1. On the premise.

Let E(n) be the energy of one electronic state, at one geometry and one level of theory, in the member of a basis-set family with cardinal number n. The values n = 2, 3, 4 carry the labels D, T, Q, and higher values are labelled by the number. Take three consecutive members X − 2, X − 1 and X, so that the integer X ≥ 4 denotes the largest. The premise is that their energies have the mixed exponential-Gaussian form

E(n) = E∞ + B·a(n) + C·g(n),  a(n) = exp[−(n − 1)],  g(n) = exp[−(n − 1)²],  (1)

with the same constants E∞, B and C for all three. Both functions vanish as n → ∞, so E∞ is the basis-set limit if (1) continues to hold for all larger n. For an arbitrary sequence, the constant term found by imposing (1) on three members is an estimate of the limit, written Ê.

2. On why the weights are fixed.

The exponents in (1) contain no adjustable parameter. Once n is chosen, a(n) and g(n) are known numbers, and (1) is a system of three linear equations for E∞, B and C. Form the sum w₁E(X − 2) + w₂E(X − 1) + w₃E(X) and insert (1). The sum equals E∞ for every choice of the three constants precisely when

w₁ + w₂ + w₃ = 1,
w₁a(X − 2) + w₂a(X − 1) + w₃a(X) = 0,
w₁g(X − 2) + w₂g(X − 1) + w₃g(X) = 0.  (2)

No energy appears in these conditions. The weights therefore depend on X and not on the molecule, state, geometry or method. They are found below by removing the two decaying terms in turn.

3. On removing the exponential.

Put q = 1/e. Then a(n) = q·a(n − 1), so the combination E(n) − q·E(n − 1) is free of B. Its constant term is (1 − q)E∞. Dividing by 1 − q defines

G(n) = F·[E(n) − q·E(n − 1)] = E(n − 1) + F·[E(n) − E(n − 1)],
F = 1/(1 − q) = 1.582,  (3)

where the second form uses 1 − F = −qF. Inserting (1) gives

G(n) = E∞ + F·C·h(n),  h(n) = g(n) − q·g(n − 1).  (4)

Thus G(n) is a two-point extrapolation that returns E∞ when C = 0. The three energies supply two such values, G(X − 1) and G(X).

4. On removing the Gaussian.

Since (n − 1)² − (n − 2)² = 2n − 3, neighbouring Gaussians have the ratio g(n)/g(n − 1) = exp[−(2n − 3)]. Define

r = g(X − 1)/g(X − 2) = exp[−(2X − 5)].

The next ratio is g(X)/g(X − 1) = q²r, and so

h(X − 1) = −q·g(X − 2)·(1 − r/q),
h(X) = −q·g(X − 2)·r·(1 − qr).

For X ≥ 4 we have 0 < r ≤ q³. Both brackets are then positive, neither h vanishes, and their ratio is

ρ = h(X)/h(X − 1) = r·(1 − qr)/(1 − r/q).  (5)

The inequalities 1 − q² ≤ 1 − r/q < 1 − qr < 1, together with q < 1/2, give

r < ρ < r/(1 − q²) ≤ q³/(1 − q²) < 1/6.  (6)

By (4) and (5), G(X) − E∞ = ρ·[G(X − 1) − E∞]. By (6), division by 1 − ρ is allowed, and solving for the constant term gives

Ê = [G(X) − ρ·G(X − 1)]/(1 − ρ).  (7)

5. On existence and uniqueness.

With the constant term known, (4) and (1) fix the other two constants:

C = [G(X − 1) − Ê]/[F·h(X − 1)],  B = [E(X) − Ê − C·g(X)]/a(X).  (8)

If all three energies are zero, (7) and (8) force all three constants to be zero. The square matrix of the system thus has no null vector and is invertible. Any three energies are reproduced by one and just one set of constants, so a perfect fit to three points is no evidence for the premise. The matrix of (2) is the transpose of this matrix, so the weights are unique as well.

6. On the weights themselves.

Insert (3) into (7) and collect the three energies:

Ê = w₁E(X − 2) + w₂E(X − 1) + w₃E(X),
w₁ = F·qρ/(1 − ρ),  w₂ = −F·(q + ρ)/(1 − ρ),  w₃ = F/(1 − ρ).  (9)

These satisfy (2). Apart from the common factor F/(1 − ρ), their sum is qρ − q − ρ + 1 = (1 − q)(1 − ρ), which cancels that factor. The exponentials stand in the ratio 1 : q : q², and qρ − q(q + ρ) + q² = 0. The Gaussian condition reduces to h(X) − ρ·h(X − 1) = 0, which is (5).

For TQ5, X = 5 and r = exp(−5), so that

Ê = 0.0040·E(3) − 0.5969·E(4) + 1.5929·E(5).  (10)

The same formulas give the weights of the neighbouring triples:

DTQ: ρ = 0.0565, w₁ = 0.034867, w₂ = -0.711622, w₃ = 1.676755
TQ5: ρ = 0.00685, w₁ = 0.004012, w₂ = -0.596895, w₃ = 1.592883
Q56: ρ = 9.14 × 10⁻⁴, w₁ = 0.000532, w₂ = -0.583956, w₃ = 1.583424

7. On the negative weight and on rounding.

Equations (6) and (9) give w₁ > 0, w₂ < 0 and w₃ > F > 1. Write δ(n) = E(n) − E(n − 1) for an increment. Eliminating w₂ through the unit sum gives

Ê = E(X) + (w₃ − 1)·δ(X) − w₁·δ(X − 1).  (11)

If rounded weights sum to 1 + ε, adding a constant K to all energies shifts the sum in (9) by (1 + ε)K. In (11) the shift is K however the coefficients are rounded, because the increments do not change.

Upper bounds to a limit L need not yield an upper bound. For E(X − 2) = E(X − 1) = L + η and E(X) = L, with η > 0, equation (11) gives Ê = L − (w₃ − 1)η, which lies below L.

If each input has an error of magnitude at most η, the triangle inequality bounds the error of Ê by

(|w₁| + |w₂| + |w₃|)·η = (1 − 2w₂)·η.

Errors of size η and alternating sign attain this bound. For TQ5 the factor is 2.19.

8. On what commutes with the extrapolation.

Since Ê is a fixed linear combination, the estimate for a sum or difference of sequences is the sum or difference of their estimates, provided the same triple is used for each. Extrapolating a dissociation energy gives the same number as extrapolating molecule and fragments separately. Extrapolating a reference energy and a correlation energy separately by (9) gives the same total as extrapolating their sum. For energies differentiable in a bond length R, the weights pass through d/dR, so the extrapolated gradient is the gradient of the extrapolated curve.

The position of a minimum is not linear in the energies. Let the three curves be parabolas with curvatures kᵢ and minima at Rᵢ, for i = 1, 2, 3. The extrapolated gradient is Σwᵢkᵢ(R − Rᵢ). If Σwᵢkᵢ > 0, the minimum lies at Σwᵢkᵢ·Rᵢ/Σwᵢkᵢ, which reduces to ΣwᵢRᵢ when the three curvatures are equal.

9. On the limit of large X.

Put κ = Fρ/(1 − ρ). The weights (9) become

w₁ = qκ,  w₂ = 1 − F − (1 + q)κ,  w₃ = F + κ.

By (6), ρ lies between two fixed multiples of exp(−2X), so κ vanishes as X → ∞ and

(w₁, w₂, w₃) → (0, 1 − F, F) = (0, -0.5820, 1.5820).

The smallest basis drops out, leaving the two-point rule G(X) with F = 1/(1 − 1/e). At finite X, subtracting (3) from (9) gives the whole difference:

Ê − G(X) = κ·[δ(X) − q·δ(X − 1)].  (12)

For TQ5, κ = 0.0109. The two rules agree precisely when δ(X) = q·δ(X − 1), that is, when the increments shrink as those of the exponential term do.

10. On the equivalent exponent.

Consider instead the premise E(n) = L + A·n^(−p), with limit L, amplitude A ≠ 0 and exponent p > 0. It implies E(X) − L = t·[E(X − 1) − L], where t = [(X − 1)/X]^p. Solving for L gives

L = E(X − 1) + δ(X)/(1 − t).  (13)

This has the form of (3), with t in place of q. The two rules coincide for all inputs when t = 1/e, or, on taking logarithms,

p = 1/ln[X/(X − 1)].  (14)

For the pair Q5 this is p = 1/ln(5/4) = 4.48. For TQ it is 3.48, and for the pair 5, 6 it is 5.48. The logarithm in (14) is the integral of 1/x from X − 1 to X, so it lies between 1/X and 1/(X − 1). Hence X − 1 < p < X: the equivalent exponent belongs to one pair of bases and grows without bound with X.

11. On applying the weights to a power law.

Equation (14) refers to the two-point rule. Applying all three weights to the power-law sequence gives

Ê − L = A·X^(−p)·S,  S = w₁[X/(X − 2)]^p + w₂[X/(X − 1)]^p + w₃.  (15)

Since A·X^(−p) is the error of E(X), S is the fraction of that error left after extrapolation. For TQ5, S changes sign between p = 4 and p = 5, with a zero at p = 4.51. At p = 3 it is S = 0.446, so for an inverse-cube sequence with A > 0 the estimate stays above the limit.

By (11), the fraction removed is

1 − S = (w₃ − 1)·([X/(X − 1)]^p − 1) − w₁·([X/(X − 2)]^p − [X/(X − 1)]^p).

At fixed p and growing X, the second term vanishes exponentially with w₁, and the bracket in the first term has the leading term p/X. Therefore X·(1 − S) → p·(F − 1) = p/(e − 1). For a power-law sequence Ê still tends to L, but the fraction of the error that the extrapolation removes tends to zero.

Each curve of S against p, drawn from (15) at fixed X, crosses zero once between p = 2 and p = 6: at p = 3.94 for DTQ, 4.51 for TQ5 and 5.49 for Q56. To the left of its crossing a triple removes only part of the error, and to the right it overshoots the limit. At p = 3 the fraction left grows with X, from 0.269 for DTQ through 0.446 for TQ5 to 0.576 for Q56.

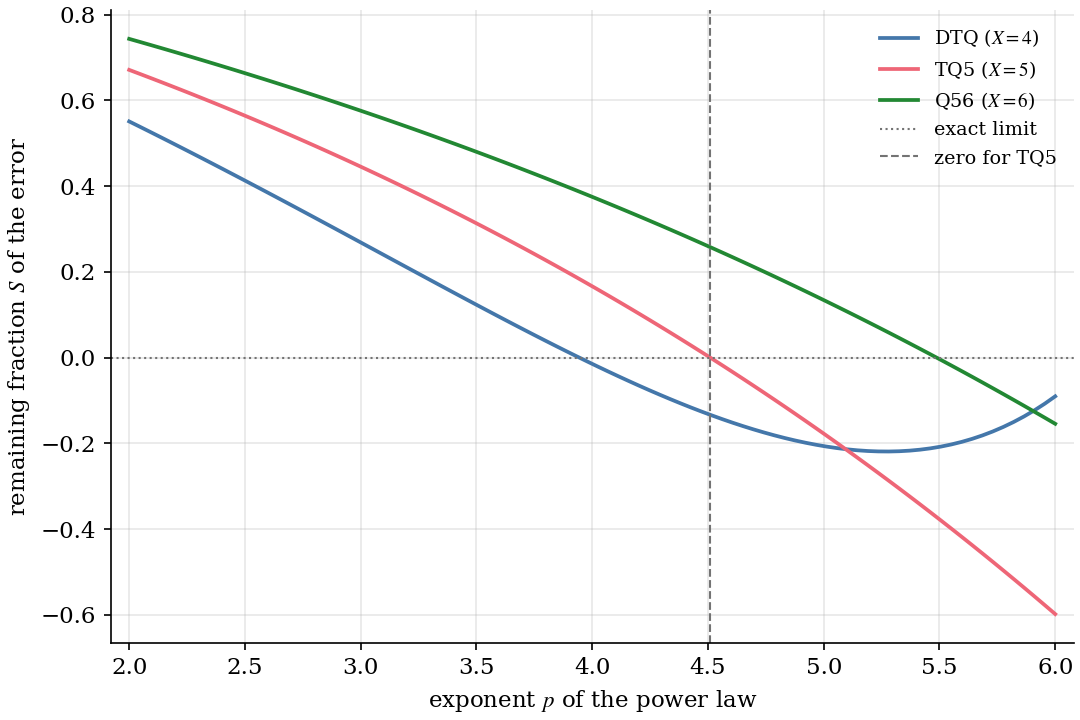

12. A numerical illustration.

Take a model of the multireference configuration interaction (MRCI) energies of the O₂ ground state, at one fixed bond length and at separated atoms. The six energies are assumed round values, and all results below belong to this model. Energies are in hartree (Eh), and the dissociation energy ΔE is the separated energy minus the bound energy.

Bound, assumed: E(3) = -150.110, E(4) = -150.150, E(5) = -150.163
Separated, assumed: E(3) = -149.933, E(4) = -149.967, E(5) = -149.978
Difference: ΔE(3) = 0.177, ΔE(4) = 0.183, ΔE(5) = 0.185

For the bound molecule the increments are δ(4) = -0.040 Eh and δ(5) = -0.013 Eh. In (11), the term (w₃ − 1)·δ(5) contributes -0.007707 Eh and the term −w₁·δ(4) contributes 0.000160 Eh, so Ê = -150.170547 Eh. Equation (8) gives B = 0.412 Eh and C = 0.261 Eh.

For the separated atoms the same weights give Ê = -149.984385 Eh. The difference of the two estimates is 0.186162 Eh. Applying the weights directly to the three values of ΔE gives the same 0.186162 Eh, or 5.0657 eV, as comment 8 requires.

The two-point rule (3), which for Q5 is the power law with p = 4.48, gives 5.0658 eV. By (12) this lies 0.062 meV above the three-point value. The inverse-cube rule, (13) with p = 3, gives 5.0912 eV, which lies 25 meV above it. For this model, replacing the mixed form by the inverse cube changes the dissociation energy more than a hundred times as much as dropping the Gaussian term does.